Dear colleague,

Your four rocking angles determine the tilt $\delta$ between the (111) normal and the ingot's rotation axis, independently of Bragg angle and instrument offset.

**Geometry and dimensions.** Assume a collimated monochromatic beam, no refraction, and an end face perpendicular to the rotation axis $z$. Rocking about $y$ sets the glancing angle $\omega$; the source lies along $\mathbf s=(\cos\omega,0,\sin\omega)$. At azimuth $\phi$ the lattice normal is $\mathbf n=(-\sin\delta\cos\psi,\sin\delta\sin\psi,\cos\delta)$, where $\psi=\phi-\phi_0$ and $\phi_0$ locates the tilt. Wavelength $\lambda$ and plane spacing $d$ form one dimensionless group, $\sin\theta=\lambda/2d$, so scaling both together changes no reading. Formulas use radians.

Define $\tan a=\tan\delta\cos\psi$ and $\sin b=\sin\delta\sin\psi$. Bragg's condition $\mathbf n\cdot\mathbf s=\sin\theta$ becomes $\cos b\,\sin(\omega-a)=\sin\theta$. With constant offset $w_c$, the low-angle reading is

$$w=w_c+a+E,\qquad E=\arcsin\frac{\sin\theta}{\cos b}.$$

A half turn reverses $a$ and preserves $E$. Labelling readings by azimuth in degrees, put $A=(w_0-w_{180})/2$ and $B=(w_{90}-w_{270})/2$. Then $\tan A=\tan\delta\cos\phi_0$ and $\tan B=\tan\delta\sin\phi_0$, so

$$\tan^2\delta=\tan^2A+\tan^2B.$$

**Small tilt.** For $\delta\ll\min(1,\cot\theta)$,

$$a\simeq\delta\cos\psi\left(1+\tfrac13\delta^2\sin^2\psi\right),\qquad E\simeq\theta+\tfrac12\delta^2\tan\theta\sin^2\psi.$$

The reading is sinusoidal at first order. Its second harmonic, of relative amplitude $\delta\tan\theta/4$, cancels in $A$ and $B$. Squaring and adding these gives the small-tilt estimate

$$\delta_0\equiv\tfrac12\sqrt{(w_0-w_{180})^2+(w_{90}-w_{270})^2}=\delta\left[1+\tfrac16\delta^2\sin^22\phi_0+O(\delta^4)\right].$$

**Large tilt.** Since $|b|\le\delta$, a solution exists at every azimuth if $\delta<\pi/2-\theta$. Both beams lie $\pi/2-\theta$ from $\mathbf n$, so they clear the face at every azimuth if $\delta<\theta$. We require both conditions; the ceilings cross at $\theta=\pi/4$.

**Bragg angle.** For small $\theta$, expansion gives $E\simeq(\theta/\cos b)(1+\theta^2\tan^2b/6)$. Near backscattering, put $\eta=\pi/2-\theta$ and $u=\pi/2-E$. Expanding $\cos\eta=\cos u\cos b$ gives

$$u\simeq\sqrt{\eta^2-b^2}\,(1+b^2/6).$$

The sinusoid thus crosses over to a square-root dependence at $\delta\sim\eta$, although $E$ still cancels.

**Noise.** Give each reading an independent zero-mean error of standard deviation $\sigma$. Then $A$ and $B$ each have variance $\sigma^2/2$, and the root-mean-square estimate is $\sqrt{\delta_0^2+\sigma^2}$, with $\delta_0$ noise-free. This approaches $\sigma+\delta_0^2/2\sigma$ for $\delta_0\ll\sigma$ and $\delta_0+\sigma^2/2\delta_0$ for $\delta_0\gg\sigma$, crossing over at $\delta_0\sim\sigma$. In the latter regime, linear propagation gives a scatter $\sigma/\sqrt2$. The worst-case cubic error $\delta^3/6$ equals it at

$$\delta_*=(3\sqrt2\,\sigma)^{1/3}.$$

**Drift.** At small tilt, a shift $g$ per reading, taken in increasing azimuth, lowers $A$ and $B$ by $g$. For $|g|\ll\delta$, $\delta_0$ changes by $-g(\cos\phi_0+\sin\phi_0)$, at most $\sqrt2|g|$ in magnitude. Warming by $\Delta T$ per reading gives, from Bragg's law, $g=-\alpha\,\Delta T\tan\theta$, where $\alpha$ is the linear expansion coefficient.

**Numbers.** Model your silicon 111 reflection with an assumed $d$ = 0.31 nm and an assumed $\sigma$ = 0.002°. At $\lambda$ = 0.154 nm, the model's Bragg angle and tilt ceiling are both 14.38°. Take $\delta$ = 4°, $\phi_0$ = 30° and $w_c$ = 0.1°:

| Reading | Degrees |
|---|---|
| $w_0$ | 17.9565 |
| $w_{90}$ | 16.5114 |
| $w_{180}$ | 11.0255 |
| $w_{270}$ | 12.5065 |

These give $\delta_0$ = 4.0024°. The cubic error, 0.0024°, exceeds the scatter, 0.0014°. With silicon's compiled $\alpha$ = 2.6 ppm/K (Kaye and Laby), warming by 1 K per reading shifts $\delta_0$ by at most 5.4 × 10⁻⁵ degrees. Above $\delta_*$ = 3.0°, use the tangent formula to remove a worst-case bias larger than your scatter.

The bias $\delta_0-\delta$, computed from the exact noise-free readings, is plotted against the tilt for three azimuths $\phi_0$, with the scatter for $\sigma$ = 0.002° as a horizontal line. On logarithmic axes the curves are nearly straight and parallel, following $\delta^3\sin^2(2\phi_0)/6$. The worst case, $\phi_0=\pi/4$, reaches the scatter at $\delta_*$ = 3.0°, while a tilt directed closer to one of the measured azimuths must be larger before its bias matters.

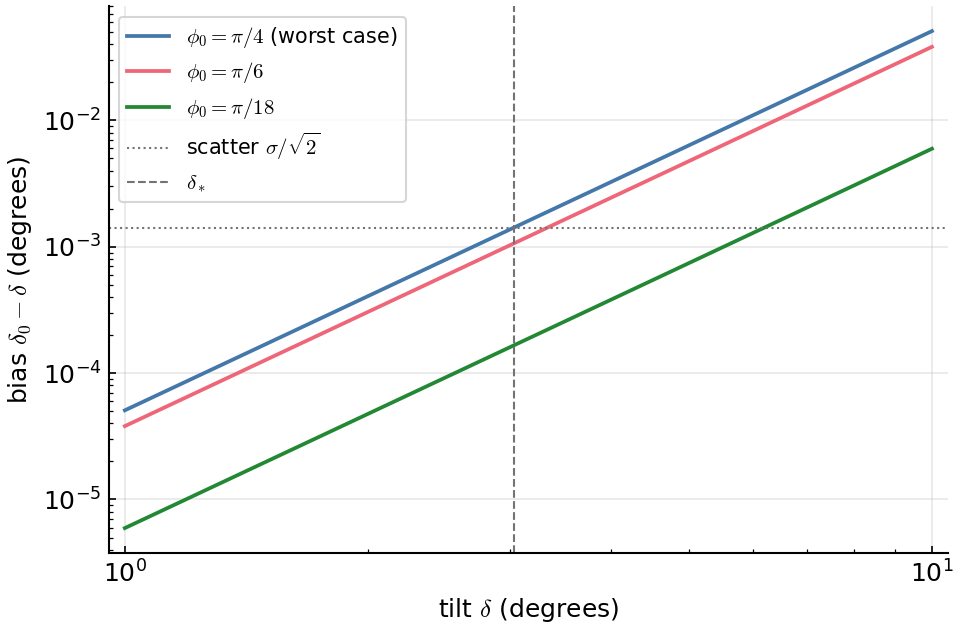

